# Quadratic energy error, overlap bound and variance extrapolation

## Premises and sampled quantities

Variational Monte Carlo (VMC) evaluates expectation values in a trial wave function $\Psi$ by sampling configurations from $|\Psi|^2$. Its errors are related here to the error of $\Psi$ under three premises.

1. **Spectrum.** The Hamiltonian $H$ is self-adjoint on a Hilbert space of fixed particle number and exchange symmetry. Further conserved quantum numbers, such as the total spin, may be fixed as well. The bottom of the spectrum is a nondegenerate eigenvalue $E_0$ with normalised eigenvector $\Psi_0$. The rest of the spectrum begins at $E_1>E_0$, which may be an eigenvalue or the edge of a continuum. The gap is $\Delta=E_1-E_0$.
2. **Trial function.** $\Psi$ lies in the domain of $H$, so that $H\Psi$ has a finite norm. It is neither orthogonal nor proportional to $\Psi_0$.
3. **Sampling.** As a function of the configuration $X$, $\Psi(X)$ vanishes at most on a set of measure zero. In a discrete basis, integrals over $X$ are sums, and the premise means that no component of $\Psi$ is zero.

Scalar products are antilinear in their first argument. For a self-adjoint operator $B$, the symbol $\langle\phi|B^2|\phi\rangle$ stands for $\|B\phi\|^2$.

The sampling density and the local energy are

$$
p(X)=\frac{|\Psi(X)|^2}{\langle\Psi|\Psi\rangle},\qquad E_L(X)=\frac{(H\Psi)(X)}{\Psi(X)} .
$$

By premise 3 the division by $\Psi$ is defined almost everywhere, and the factors of $\Psi$ cancel in the first two moments of $E_L$:

$$
E_V=\int p\,E_L\,dX=\frac{\langle\Psi|H|\Psi\rangle}{\langle\Psi|\Psi\rangle},\tag{1}
$$

$$
\sigma^2=\int p\,|E_L-E_V|^2\,dX=\frac{\|(H-E_V)\Psi\|^2}{\langle\Psi|\Psi\rangle}.\tag{2}
$$

Both are finite by premise 2. The mean of $E_L$ over $M$ independent samples therefore has expectation $E_V$ and standard error $\sigma/\sqrt M$. In what follows, the variational energy $E_V$ and the variance $\sigma^2$ denote the integrals (1) and (2), free of sampling noise.

## Size and direction of the error

Multiplying $\Psi$ by a nonzero constant changes neither (1) nor (2). Since $\langle\Psi_0|\Psi\rangle\neq0$, the constant can be chosen to make $\langle\Psi_0|\Psi\rangle=1$. The difference $\Psi-\Psi_0$ is then orthogonal to $\Psi_0$, and we write it as a real amplitude $\epsilon$ times a unit vector $\chi$:

$$
\Psi=\Psi_0+\epsilon\chi,\qquad \langle\chi|\chi\rangle=1,\qquad\langle\Psi_0|\chi\rangle=0 .\tag{3}
$$

This decomposition does not require $\epsilon$ to be small. The vector $\chi$ lies in the domain of $H$ because $\Psi$ and $\Psi_0$ do. The family obtained by varying $\epsilon$ at fixed $\chi$ will be called a *ray*, and $O(\epsilon^n)$ refers to $\epsilon\to0$ along a ray.

Orthogonality gives $\langle\Psi|\Psi\rangle=1+\epsilon^2$. The normalised trial function $\hat\Psi$ thus has the overlap $c_0=\langle\Psi_0|\hat\Psi\rangle=(1+\epsilon^2)^{-1/2}$ with the ground state, and its weight outside the ground state is

$$
w=1-|c_0|^2=\frac{\epsilon^2}{1+\epsilon^2}.\tag{4}
$$

Introduce the excitation operator $K=H-E_0$, for which $K\Psi_0=0$, and three quantities that depend on the direction $\chi$ but not on $\epsilon$:

$$
a=\langle\chi|K|\chi\rangle,\qquad b=\langle\chi|K^2|\chi\rangle,\qquad \kappa=\frac ba .\tag{5}
$$

By the spectral theorem, $\chi$ defines a probability measure $\mu$ on the spectrum of $K$, with $a=\int x\,d\mu(x)$ and $b=\int x^2\,d\mu(x)$. For a discrete spectrum, $\mu$ gives the weight $|\langle\Psi_n|\chi\rangle|^2$ to the excitation energy $x=E_n-E_0$ of the eigenvector $\Psi_n$. Because $\chi$ is orthogonal to the nondegenerate ground state, $\mu$ is confined to $x\ge\Delta$. Hence

$$
a-\Delta=\int(x-\Delta)\,d\mu\ge0,\qquad b-a^2=\int(x-a)^2\,d\mu\ge0 .
$$

Dividing the second inequality by $a>0$ and combining it with the first gives

$$
\kappa\ge a\ge\Delta .\tag{6}
$$

An integral of a non-negative function vanishes precisely when the measure is concentrated on the zeros of that function. Therefore $\kappa=a$ precisely when $\chi$ is an eigenvector of $H$, and $a=\Delta$ precisely when it is an eigenvector with eigenvalue $E_1$.

## The energy error is quadratic

Let $\delta=E_V-E_0$. Subtracting $E_0$ from (1) and inserting (3),

$$
\delta=\frac{\langle\Psi_0|K|\Psi_0\rangle+2\epsilon\,\mathrm{Re}\langle\chi|K|\Psi_0\rangle+\epsilon^2\langle\chi|K|\chi\rangle}{1+\epsilon^2}.
$$

Self-adjointness has been used to combine the two cross terms. The first two terms of the numerator contain $K\Psi_0$ and vanish, leaving

$$
\delta=\frac{\epsilon^2}{1+\epsilon^2}\,\langle\chi|H-E_0|\chi\rangle=wa .\tag{7}
$$

Since $w$ and $a$ are positive, $E_V>E_0$, which is the variational principle. Expanding $w$ gives $\delta=a\epsilon^2+O(\epsilon^4)$. An error of first order in the wave function thus produces an error of second order in the energy.

## The overlap bound

Equation (7) gives $w=\delta/a$. The inequalities (6) bound $a$ on both sides, so that

$$
\frac{\delta}{\kappa}\le 1-|c_0|^2\le\frac{E_V-E_0}{E_1-E_0}.\tag{8}
$$

The right-hand inequality is the overlap bound. It makes no reference to $\chi$, and it becomes an equality when $\chi$ is an eigenvector with eigenvalue $E_1$. It guarantees a nonzero ground-state weight when $E_V<E_1$, namely $|c_0|^2\ge(E_1-E_V)/\Delta$.

The bound also controls the distance between the normalised functions. Since $0<c_0\le1$ implies $c_0\ge c_0^2$,

$$
\|\hat\Psi-\Psi_0\|^2=2(1-c_0)\le2(1-c_0^2)\le\frac{2\delta}{\Delta}.
$$

A sequence of trial functions whose energies converge to $E_0$ therefore converges in norm to $\Psi_0$, with a distance of at most $\sqrt{2\delta/\Delta}$. The converse does not follow. If the spectrum is unbounded above, $\chi$ can be chosen with arbitrarily large $a$, and $\delta=wa$ is then arbitrarily large at any fixed $w>0$.

## The variance

Write $H-E_V=K-\delta$ in (2) and expand the squared norm. The expectation value of $K$ in $\hat\Psi$ is $\delta$, so

$$
\sigma^2=\frac{\|K\Psi\|^2}{\langle\Psi|\Psi\rangle}-2\delta\cdot\delta+\delta^2=\frac{\|K\Psi\|^2}{\langle\Psi|\Psi\rangle}-\delta^2 .
$$

From $K\Psi=\epsilon K\chi$ we have $\|K\Psi\|^2=\epsilon^2b$. With (4) and (7),

$$
\sigma^2=wb-w^2a^2=\epsilon^2b-\epsilon^4(b+a^2)+O(\epsilon^6),\tag{9}
$$

where the expansion uses $w=\epsilon^2-\epsilon^4+O(\epsilon^6)$. The variance is of second order in $\epsilon$, like the energy error, and its leading coefficient is $\langle\chi|(H-E_0)^2|\chi\rangle$.

The amplitude can be eliminated between (7) and (9). Substituting $wa=\delta$ and $wb=\kappa\delta$ gives, for every $\epsilon$,

$$
\sigma^2=\delta\,(\kappa-\delta).\tag{10}
$$

The points $(E_V,\sigma^2)$ of a ray therefore lie on a parabola, and the direction $\chi$ enters through the single number $\kappa$.

One consequence of (10) concerns sampling. The standard error $\sigma/\sqrt M$ is of first order in $\epsilon$, whereas $\delta$ is of second order. Bringing the standard error below $\delta$ requires $M>\sigma^2/\delta^2=\kappa/\delta-1$ independent samples, a number that grows as the trial function improves along a ray.

A second consequence is a lower bound on $E_0$. Since $\kappa\ge\Delta$, equation (10) implies $\sigma^2\ge\delta(\Delta-\delta)=\delta\,(E_1-E_V)$. For $E_V<E_1$ we may divide by the last factor and obtain Temple's inequality,

$$
E_V-\frac{\sigma^2}{E_1-E_V}\le E_0\le E_V .\tag{11}
$$

A small variance alone does not imply a small energy error. If $\chi$ is an excited eigenvector, then $\kappa=a$, and the limit $\epsilon\to\infty$ gives $\sigma^2\to0$ while $\delta\to a$.

## Variance extrapolation

Equation (10) is a quadratic equation for $\delta$. On the branch $\delta<\kappa/2$, which contains the limit $\epsilon\to0$, its solution is

$$
E_V=E_0+\frac{\kappa-\sqrt{\kappa^2-4\sigma^2}}{2}=E_0+\frac{\sigma^2}{\kappa}+\frac{\sigma^4}{\kappa^3}+O(\sigma^6).\tag{12}
$$

Along a ray, $E_V$ is thus linear in $\sigma^2$ to leading order. The intercept is $E_0$, and the initial slope $1/\kappa$ is positive and at most $1/\Delta$. Variance extrapolation estimates $E_0$ by continuing this line to $\sigma^2=0$.

To find the error of the estimate, take two trial functions, labelled $i$ and $j$, with different variances. The straight line through their points has the intercept

$$
E_{\rm lin}=\frac{E_{V,i}\,\sigma_j^2-E_{V,j}\,\sigma_i^2}{\sigma_j^2-\sigma_i^2}.\tag{13}
$$

Inserting $E_V=E_0+\delta$ for each function separates off $E_0$ and leaves the numerator $\delta_i\sigma_j^2-\delta_j\sigma_i^2$. Each function obeys (10) with its own $\kappa$, so this numerator equals $\delta_i\delta_j[(\kappa_j-\delta_j)-(\kappa_i-\delta_i)]$. Hence

$$
E_{\rm lin}-E_0=\frac{\delta_i\delta_j\,(\kappa_j-\kappa_i+\delta_i-\delta_j)}{\sigma_j^2-\sigma_i^2}.\tag{14}
$$

**Equal values of $\kappa$.** For two functions on one ray, $\kappa_i=\kappa_j=\kappa$. The denominator of (14) then factorises as $(\delta_j-\delta_i)(\kappa-\delta_i-\delta_j)$, and

$$
E_{\rm lin}-E_0=-\frac{\delta_i\delta_j}{\kappa-\delta_i-\delta_j}.\tag{15}
$$

When both amplitudes are of order $\epsilon$, the extrapolation reduces the error from $O(\epsilon^2)$ to $O(\epsilon^4)$. For $\delta_i+\delta_j<\kappa$ the intercept lies below $E_0$, so it is not a variational upper bound.

The same two points suffice to remove the remainder (15). Writing (10) as $\sigma^2=(E_V-E_0)(E_0+\kappa-E_V)$ and multiplying out gives

$$
\sigma^2+E_V^2=S\,E_V-P,\qquad S=2E_0+\kappa,\qquad P=E_0(E_0+\kappa).
$$

This relation is linear in the two unknowns $S$ and $P$, which follow from the two points:

$$
S=E_{V,i}+E_{V,j}+\frac{\sigma_j^2-\sigma_i^2}{E_{V,j}-E_{V,i}},\qquad P=S\,E_{V,i}-E_{V,i}^2-\sigma_i^2 .
$$

Since $S^2-4P=\kappa^2$ and $\kappa>0$,

$$
E_0=\tfrac12\left(S-\sqrt{S^2-4P}\right).\tag{16}
$$

**Unequal values of $\kappa$.** Let the two functions lie on different rays with $\kappa_i\neq\kappa_j$. Let both energy errors tend to zero in a fixed ratio for which $\kappa_j\delta_j\neq\kappa_i\delta_i$. The leading term of (14) is then

$$
E_{\rm lin}-E_0\simeq\frac{\delta_i\delta_j\,(\kappa_j-\kappa_i)}{\kappa_j\delta_j-\kappa_i\delta_i}.\tag{17}
$$

This term is of first order in the energy errors and can have either sign. The gain of an order in (15) therefore rests on the premise that the trial functions share the same $\kappa$.

## Other observables

Let $A$ be a self-adjoint operator on the same Hilbert space, with $\Psi_0$ and $\chi$ in its domain. Denote its expectation values in $\hat\Psi$, $\Psi_0$ and $\chi$ by $A_V$, $A_0$ and $A_\chi$, and define

$$
u=(A-A_0)\Psi_0 .
$$

The vector $u$ is orthogonal to $\Psi_0$ by the definition of $A_0$. We repeat the expansion that led to (7), with $A-A_0$ in place of $K$. The term without $\epsilon$ again vanishes, but the cross terms now contain $u$:

$$
A_V-A_0=\frac{2\epsilon\,\mathrm{Re}\langle u|\chi\rangle+\epsilon^2(A_\chi-A_0)}{1+\epsilon^2}.\tag{18}
$$

The error is of first order unless $\mathrm{Re}\langle u|\chi\rangle=0$. Suppose that the common domain of $H$ and $A$ is dense, as it is for bounded $A$. Since this domain contains $\Psi_0$, its vectors orthogonal to $\Psi_0$ are dense in the subspace orthogonal to $\Psi_0$. If $u\neq0$, the domain therefore contains directions $\chi$ arbitrarily close to $u/\|u\|$, and any sufficiently close one gives a nonzero first-order term. Under this supposition, that term is absent for all directions precisely when $u=0$, that is, when $\Psi_0$ is an eigenvector of $A$. The energy is the case $A=H$.

The functions with amplitudes $\epsilon$ and $-\epsilon$ have the same energy and the same variance, but opposite first-order errors in $A$. The pair $(E_V,\sigma^2)$ consequently does not determine the sign of that error. For $\epsilon>0$, equation (9) gives $\epsilon=\sigma/\sqrt b+O(\sigma^3)$, and (18) becomes

$$
A_V-A_0=\gamma\sigma+O(\sigma^2),\qquad\gamma=\frac{2\,\mathrm{Re}\langle u|\chi\rangle}{\sqrt b}.
$$

For $\gamma\neq0$ the observable is linear in $\sigma$ rather than in $\sigma^2$. Applying the rule (13) to $A_V$ at two positive amplitudes on one ray leaves the leading error

$$
\gamma\,\frac{\sigma_i\sigma_j^2-\sigma_j\sigma_i^2}{\sigma_j^2-\sigma_i^2}=\gamma\,\frac{\sigma_i\sigma_j}{\sigma_i+\sigma_j},
$$

which is still of first order.

Now let $A$ be bounded, with its spectrum in an interval of length $L$. The energy error then bounds the size of the error in $A$. On the subspace orthogonal to $\Psi_0$ we have $K\ge\Delta$, so $K$ has a bounded inverse there, and we may define

$$
\alpha=2\langle u|K^{-1}|u\rangle .\tag{19}
$$

If $A$ is a component of the dipole moment, second-order perturbation theory for $H-\mathcal EA$ gives the energy $E_0-A_0\mathcal E-\tfrac12\alpha\mathcal E^2$, so $\alpha$ is the static polarisability along the field $\mathcal E$. The Cauchy–Schwarz inequality yields

$$
|\langle u|\chi\rangle|^2=|\langle K^{-1/2}u|K^{1/2}\chi\rangle|^2\le\tfrac12\alpha a .
$$

Because $|\epsilon|/(1+\epsilon^2)=\sqrt{w(1-w)}\le\sqrt w$, the first term of (18) is at most $2\sqrt w\sqrt{\alpha a/2}=\sqrt{2\alpha\delta}$ in magnitude. For the second term, $A_\chi$ and $A_0$ both lie in the interval that contains the spectrum of $A$. Hence $|A_\chi-A_0|\le L$, and the overlap bound gives $w|A_\chi-A_0|\le L\delta/\Delta$. Together,

$$
|A_V-A_0|\le\sqrt{2\alpha\delta}+\frac{L\,\delta}{\Delta}.\tag{20}
$$

For $u\neq0$ and $\chi$ a real multiple of $K^{-1}u$, the Cauchy–Schwarz step is an equality, and $|A_V-A_0|/\sqrt\delta$ tends to $\sqrt{2\alpha}$ as $\epsilon\to0$. Neither the square root nor its coefficient can therefore be improved.

## Numerical illustration: energy and dipole moment of a polar bond

We represent a diatomic hydride, such as LiH or the process gas HF, by a model bond with two electrons on two sites a distance $R$ apart. Each site carries a core charge $+e$ and one orbital, and the two orbitals are orthonormal. The site energies are $+v/2$ on site 1 and $-v/2$ on site 2, the hopping matrix element is $-t$, and two electrons on the same site repel with energy $U$. The assumed parameters are $t$ = 1.5 eV, $U$ = 5 eV, $v$ = 4 eV and $R$ = 1.5 Å. All results below belong to this model and not to a particular molecule.

The singlet space has three basis states, taken in this order: both electrons on site 1, one on each site, and both on site 2. Either electron can hop, which gives the coupling $-\sqrt2\,t$ between the normalised covalent state and each ionic state. With the electronic charges placed at the sites, the Hamiltonian and the dipole component along the axis from site 2 to site 1 are

$$
H=\begin{pmatrix}U+v&-\sqrt2\,t&0\\-\sqrt2\,t&0&-\sqrt2\,t\\0&-\sqrt2\,t&U-v\end{pmatrix},\qquad
d=eR\begin{pmatrix}-1&0&0\\0&0&0\\0&0&1\end{pmatrix}.
$$

Diagonalisation gives $E_0$ = −1.9412 eV and the singlet gap $\Delta$ = 4.38 eV. The first and third rows of the eigenvalue equation give

$$
\Psi_0\propto\left(\frac{\sqrt2\,t}{U+v-E_0},\;1,\;\frac{\sqrt2\,t}{U-v-E_0}\right).
$$

For $A=d$, with dipole moments expressed in debye (D), the ground-state value is $d_0$ = 2.23 D. Equation (19) gives $\alpha$ = 6.01 D²/eV, and the spectral width is $L=2eR$ = 14.4 D.

To fix a direction of error, put both electrons in the lower orbital of the problem with $U=0$. This orbital has the site weights $q_1=\tfrac12\left(1-v/\sqrt{v^2+4t^2}\right)$ and $q_2=1-q_1$, and the resulting determinant is

$$
\Phi=\left(q_1,\;\sqrt{2q_1q_2},\;q_2\right).
$$

Decomposing $\Phi$ as in (3) gives the amplitude 0.552 and a direction $\chi$ with $a$ = 4.46 eV and $\kappa$ = 4.59 eV. The table follows this ray to smaller amplitudes, using (4), (7), (10), (18) and (20).

| $\epsilon$ | $\delta$ (meV) | $\sigma^2$ (eV²) | $w$ (%) | $\delta/\Delta$ (%) | $d_V-d_0$ (D) | Bound (20) (D) |
|---|---|---|---|---|---|---|
| 0.4 | 615 | 2.44 | 13.8 | 14.0 | 2.75 | 4.74 |
| 0.2 | 172 | 0.757 | 3.85 | 3.92 | 1.44 | 2.00 |
| 0.1 | 44.2 | 0.201 | 0.990 | 1.01 | 0.714 | 0.874 |
| 0.05 | 11.1 | 0.0509 | 0.249 | 0.254 | 0.353 | 0.402 |

Every row satisfies the overlap bound $w\le\delta/\Delta$ and the dipole bound. Halving the amplitude between the last two rows divides the energy error by 3.97 and the dipole error by 2.02, close to the limiting factors 4 and 2. In the last row the trial function has a ground-state weight of 99.75 %, yet its dipole moment is too large by 15.8 %.

The two errors draw apart as the trial function improves: on logarithmic axes, the relative dipole error $(d_V-d_0)/d_0$ from (18) approaches slope 1 at small $\epsilon$, whereas the energy error in units of the gap, $\delta/\Delta$ from (7), approaches slope 2. Both curves follow the ray through $\Phi$, with the direction $\chi$ and the model parameters held fixed. At the marked amplitude $\epsilon$ = 0.05, the energy error is only 0.254 % of the gap, and the relative dipole error is 62 times as large.

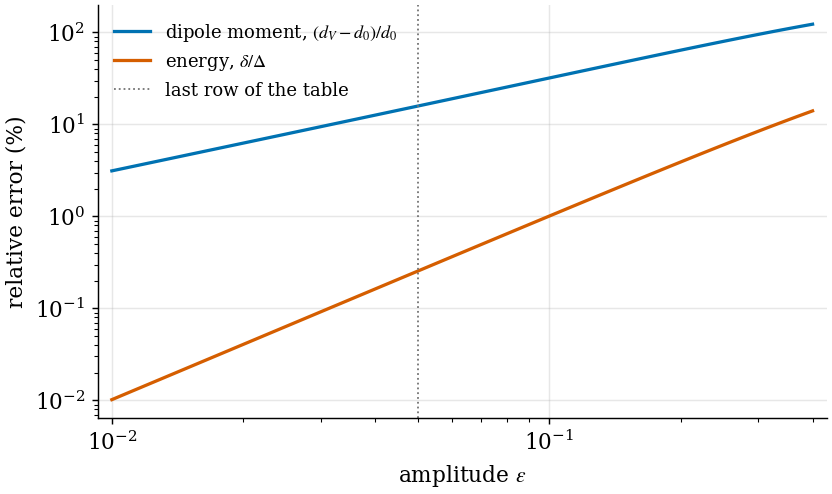

Now extrapolate from the rows with $\epsilon$ = 0.2 and 0.1. The better of these two functions has an energy error of 44.2 meV, for which Temple's inequality (11) gives the upper limit 46.2 meV. By (15), the straight line in $\sigma^2$ ends 1.73 meV below $E_0$. The parabolic formula (16) returns −1.9412 eV, the ground-state energy. The straight-line rule applied to the dipole moment leaves an error of 0.454 D, more than half of the error in the better row.

To change the direction as well as the amplitude, multiply the two ionic components of $\Phi$ by a correlation factor $g$. For $g$ = 0.5 the trial function has $\delta$ = 188 meV, $\sigma^2$ = 0.900 eV² and $\kappa$ = 4.98 eV. For $g$ = 0.4 it has $\delta$ = 90.3 meV, $\sigma^2$ = 0.762 eV² and $\kappa$ = 8.52 eV. The second function is better in both energy and variance, but the two values of $\kappa$ differ, so (14) applies in place of (15). It places the intercept 447 meV below $E_0$, farther from the ground-state energy than either of the two variational energies from which it was obtained.